\section*{Premises}

The attempt recorded below is wrong: it predicts that two transmons stay excited for ever after the squeezing of their reservoir is switched off. The premises in this section hold for both the attempt and its repair.

I set $\hbar=1$, $[J_x,J_y]=iJ_z$ and $J_\pm=J_x\pm iJ_y$. I work in one multiplet $j\ge 1/2$, with $J_z$ eigenstates $|j,\mu\rangle$ phased so that $J_\pm$ have non-negative matrix elements. A normalised state $\psi$ is intelligent if
\begin{equation}
\mathrm{Var}\,J_x\;\mathrm{Var}\,J_y=\tfrac14\langle J_z\rangle^2 .
\label{eq:int}
\end{equation}
With $\Delta J_a=J_a-\langle J_a\rangle$, the Cauchy--Schwarz inequality bounds the left side from below by $|\langle\Delta J_x\Delta J_y\rangle|^2$, and $\mathrm{Im}\langle\Delta J_x\Delta J_y\rangle=\langle J_z\rangle/2$. So \eqref{eq:int} requires that $\Delta J_x\psi$ and $\Delta J_y\psi$ be linearly dependent and that their inner product have no real part. I set aside the eigenstates of $J_y$, for which the second vector vanishes. The condition is then $\Delta J_x\psi=i\lambda\,\Delta J_y\psi$ with real $\lambda$, or
\begin{equation}
K_\lambda\psi=\beta\psi,\qquad K_\lambda=J_x-i\lambda J_y .
\label{eq:eig}
\end{equation}
Taking the norm of that condition, and its inner product with $\Delta J_x\psi$, gives
\begin{equation}
\mathrm{Var}\,J_x=\lambda^2\,\mathrm{Var}\,J_y=-\tfrac12\lambda\langle J_z\rangle .
\label{eq:var}
\end{equation}

My model is a pair of identical two-level transmons with total pseudospin $\mathbf J$, coupled with equal amplitude and phase to one resonant broadband squeezed vacuum. There is no other loss and no direct interaction. In the rotating frame I take the Markovian master equation
\begin{equation}
\dot\rho=\Gamma\Bigl(L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}\Bigr),\qquad
L=J_-\cosh r+J_+\sinh r=e^{r}K_\lambda,\qquad \lambda=e^{-2r}.
\label{eq:master}
\end{equation}
Here $r\ge0$ is the squeezing parameter, the form of $L$ fixes the squeezing phase, and $\Gamma$ is the decay rate of one transmon at $r=0$. Since $L$ commutes with $\mathbf J^2$, a pair prepared in the triplet $j=1$ stays there. I start it in a triplet state annihilated by $L$ at $r=r_0>0$ and set $r=0$ at $t=0$. I want the mean number of excitations $n=\langle J_z\rangle+1$ and $\mathrm{Var}\,J_x$ at later times.

\section*{The wrong attempt}

From $e^{\eta J_z}J_\pm e^{-\eta J_z}=e^{\pm\eta}J_\pm$ I get $e^{\eta J_z}J_xe^{-\eta J_z}=J_x\cosh\eta+iJ_y\sinh\eta$, so that
\begin{equation}
K_\lambda=\sqrt{1-\lambda^2}\;e^{\eta J_z}J_xe^{-\eta J_z},\qquad \tanh\eta=-\lambda .
\label{eq:sim}
\end{equation}
The eigenvectors follow from the $J_x$ eigenstates $|m\rangle_x$:
\begin{equation}
\psi_m\propto e^{\eta J_z}|m\rangle_x,\qquad \beta_m=m\sqrt{1-\lambda^2},\qquad m=-j,\dots,j .
\label{eq:spec}
\end{equation}
For $j=1$ I put $u=e^\eta$, so that $u^2=(1-\lambda)/(1+\lambda)=\tanh r$. With components in the order $\mu=1,0,-1$,
\begin{equation}
\psi_{\pm1}=\frac{(u^2,\ \pm\sqrt2\,u,\ 1)}{1+u^2},\qquad
\psi_0=\frac{(-u^2,\ 0,\ 1)}{\sqrt{1+u^4}} .
\label{eq:vecs}
\end{equation}
The state annihilated by $L$ is $\psi_0$. At $r=r_0$ it is my initial state,
\begin{equation}
\chi=-\sqrt p\;|1,1\rangle+\sqrt{1-p}\;|1,-1\rangle,\qquad p=\frac{\sinh^2r_0}{\cosh 2r_0}.
\label{eq:chi}
\end{equation}

After the switch $\lambda=1$ and $L=K_1$. The eigenvalues in \eqref{eq:spec} are continuous there, so I keep all three eigenvectors and expand $\chi$ in them:
\begin{equation}
\chi=\sum_{m=-1}^{1}c_m\psi_m,\qquad
L\chi=\sum_{m=-1}^{1}c_m\,m\sqrt{1-\lambda^2}\;\psi_m=0\quad\text{at }\lambda=1
\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}
A state annihilated by $L$ is stationary under \eqref{eq:master}. I conclude that the pair remains intelligent, emits nothing and keeps its initial values:
\begin{equation}
n_{\mathrm w}(t)=2p,\qquad
(\mathrm{Var}\,J_x)_{\mathrm w}=\tfrac12-\sqrt{p(1-p)}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\section*{The symptom}

Line \eqref{eq:bad} uses no property of $\chi$. It would make every triplet state a solution of \eqref{eq:eig} with $\lambda=1$. For $|1,1\rangle$, equation \eqref{eq:var} would then give $\mathrm{Var}\,J_x=-1/2$, a negative variance, whereas direct evaluation gives $+1/2$.

I can also apply $K_1=J_-$ without any expansion:
\begin{equation}
J_-\chi=-\sqrt{2p}\;|1,0\rangle\ne0 .
\label{eq:direct}
\end{equation}
At $r=0$ the master equation gives $\dot n=-\Gamma\langle J_+J_-\rangle$, so the pair starts to emit at the rate $2\Gamma p$.

\section*{The faulty line}

The fault is the first equality in \eqref{eq:bad}, which presumes a basis of eigenvectors. Equation \eqref{eq:sim} needs a finite $\eta$, and $\tanh\eta=-1$ has no finite solution. The determinant of the three normalised vectors \eqref{eq:vecs} is
\begin{equation}
\det(\psi_1,\psi_0,\psi_{-1})=\frac{4\sqrt2\,u^3}{(1+u^2)^2\sqrt{1+u^4}} .
\label{eq:det}
\end{equation}
It vanishes as $\lambda\to1$, that is $u\to0$, where all three vectors tend to $|1,-1\rangle$. I counted one state three times.

Taking the limit after expanding does not rescue \eqref{eq:bad}. For $u>0$ and fixed $p$ the expansion of $\chi$ exists, with
\begin{equation}
c_1=c_{-1}=\frac{1+u^2}{4u^2}\Bigl(u^2\sqrt{1-p}-\sqrt p\Bigr).
\end{equation}
These coefficients diverge as $u^{-2}$, while $\beta_1=2u/(1+u^2)$ and $\psi_1-\psi_{-1}$ each vanish as $u$. The product stays finite:
\begin{equation}
K_\lambda\chi=c_1\beta_1(\psi_1-\psi_{-1})
=\frac{\sqrt2\,\bigl(u^2\sqrt{1-p}-\sqrt p\bigr)}{1+u^2}\;|1,0\rangle .
\end{equation}
Its limit at $u=0$ is \eqref{eq:direct}.

\section*{The mended derivation}

I solve \eqref{eq:eig} in three separate cases.

For $|\lambda|<1$ the operator $e^{\eta J_z}$ in \eqref{eq:sim} is invertible, and \eqref{eq:spec} gives $2j+1$ independent intelligent states.

For $|\lambda|>1$ I use $e^{\eta J_z}J_ye^{-\eta J_z}=J_y\cosh\eta-iJ_x\sinh\eta$ to write
\begin{equation}
K_\lambda=-i\lambda\sqrt{1-\lambda^{-2}}\;e^{\eta J_z}J_ye^{-\eta J_z},\qquad \tanh\eta=-1/\lambda .
\end{equation}
There are again $2j+1$ independent states, now $e^{\eta J_z}$ acting on the $J_y$ eigenstates. Their eigenvalues form the set $m\sqrt{1-\lambda^2}$ with an imaginary root.

For $\lambda=\pm1$ the operator is $K_{\pm1}=J_\mp$. In
\begin{equation}
J_-|j,\mu\rangle=\sqrt{(j+\mu)(j-\mu+1)}\;|j,\mu-1\rangle
\end{equation}
the coefficient is nonzero for every $\mu>-j$. Hence $J_-$ is nilpotent of rank $2j$: it is a single Jordan block of size $2j+1$. Its eigenvalue zero has algebraic multiplicity $2j+1$ but a single eigenstate, $|j,-j\rangle$. Likewise $\lambda=-1$ has the single eigenstate $|j,j\rangle$. Both have $\mathrm{Var}\,J_x=\mathrm{Var}\,J_y=j/2$, in agreement with \eqref{eq:var}.

At $r=0$ I therefore solve \eqref{eq:master} in the $J_z$ basis. Let $P_\mu$ be the populations, $q=\langle1,1|\rho|1,-1\rangle$ and $\tau=\Gamma t$. Then
\begin{equation}
\frac{dP_1}{d\tau}=-2P_1,\qquad \frac{dP_0}{d\tau}=2P_1-2P_0,\qquad \frac{dq}{d\tau}=-q .
\end{equation}
The coherences between adjacent levels start at zero and stay zero, so $\langle J_x\rangle=\langle J_y\rangle=0$. The initial state \eqref{eq:chi} gives
\begin{equation}
P_1=p\,e^{-2\tau},\qquad P_0=2p\tau\,e^{-2\tau},\qquad q=-\sqrt{p(1-p)}\;e^{-\tau}.
\end{equation}
With $n=2P_1+P_0$ and $\mathrm{Var}\,J_{x,y}=(1+P_0)/2\pm q$, the mended answer is
\begin{equation}
n(t)=2p(1+\tau)e^{-2\tau},\qquad
\mathrm{Var}\,J_x=\tfrac12+p\tau e^{-2\tau}-\sqrt{p(1-p)}\;e^{-\tau}.
\label{eq:right}
\end{equation}
The same populations and coherence give
\begin{equation}
\mathrm{Var}\,J_x\;\mathrm{Var}\,J_y-\tfrac14\langle J_z\rangle^2
=p\,e^{-2\tau}\Bigl[(1+2\tau)\bigl(1-p\,e^{-2\tau}\bigr)-(1-p)\Bigr].
\end{equation}
This is positive for every finite $\tau>0$, because $1+2\tau>1$ and $1-pe^{-2\tau}>1-p$. The pair thus ceases to satisfy \eqref{eq:int} after the switch. It regains the equality as $\tau\to\infty$, when it reaches $|1,-1\rangle$, the single eigenstate of $K_1$.

\section*{The size of the error}

Dividing \eqref{eq:wrong} by \eqref{eq:right}, I find that the attempt overestimates the excitation by the factor
\begin{equation}
\frac{n_{\mathrm w}}{n}=\frac{e^{2\tau}}{1+\tau},
\end{equation}
which is independent of $r_0$ and grows without bound.

For numbers I assume the model parameters $r_0=0.5$ and $1/\Gamma=100$ ns. Before the switch they give $\lambda=0.368$ and $p=0.176$. The wrong and mended values of the model are:

\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (ns) & $n$, wrong & $n$, mended & $n_{\mathrm w}/n$ & $\mathrm{Var}\,J_x$, wrong & $\mathrm{Var}\,J_x$, mended\\
\hline
50 & 0.352 & 0.194 & 1.81 & 0.119 & 0.301\\
100 & 0.352 & 0.0953 & 3.69 & 0.119 & 0.384\\
200 & 0.352 & 0.0193 & 18.2 & 0.119 & 0.455\\
\hline
\end{tabular}
\end{center}

At long times $\mathrm{Var}\,J_x$ tends to $1/2$, which is 4.19 times the wrong value. The mean number of photons emitted after the switch is
\begin{equation}
\Gamma\int_0^\infty\langle J_+J_-\rangle\,dt=2p\int_0^\infty(1+2\tau)\,e^{-2\tau}\,d\tau=2p=0.352,
\end{equation}
the whole initial excitation of the pair, where the attempt gave zero.

The plot below shows the wrong and mended $n$ and $\mathrm{Var}\,J_x$ against the time after the switch, for $r_0=0.5$ and $1/\Gamma=100$ ns. The two answers agree only at $t=0$: the attempt stays at $n=0.352$ and $\mathrm{Var}\,J_x=0.119$, whereas the mended excitation decays to zero and the mended variance rises to $1/2$, its value in the ground state $|1,-1\rangle$.

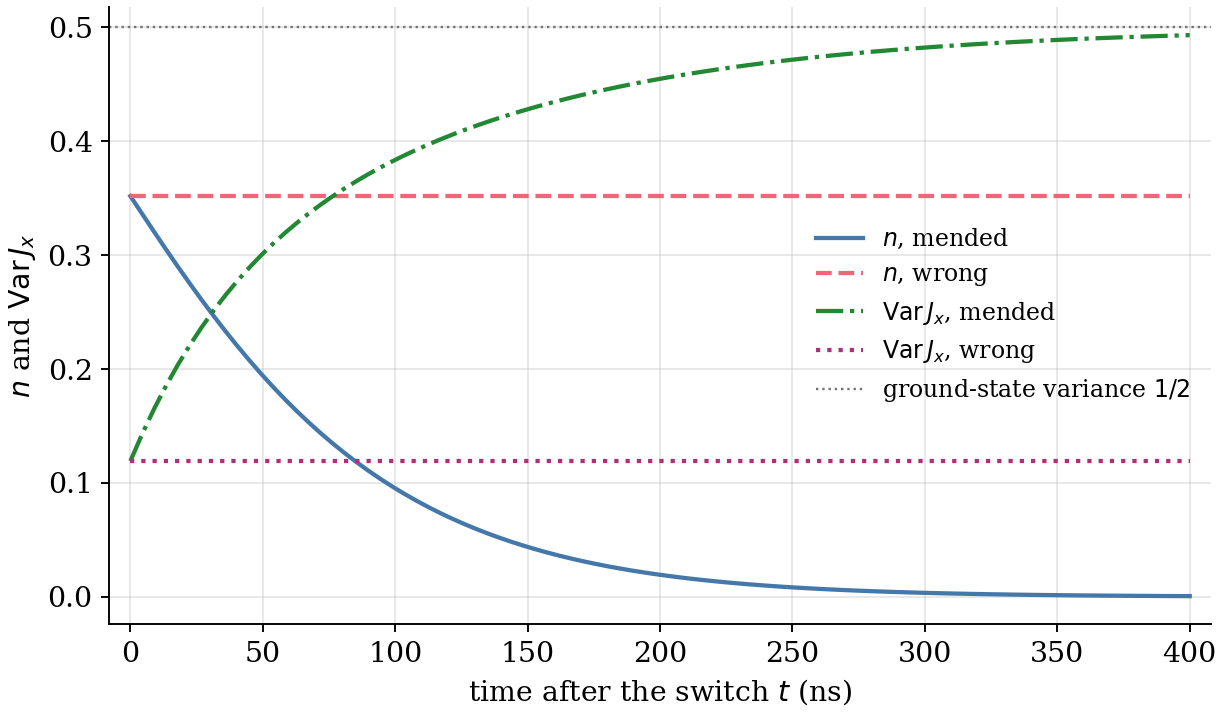

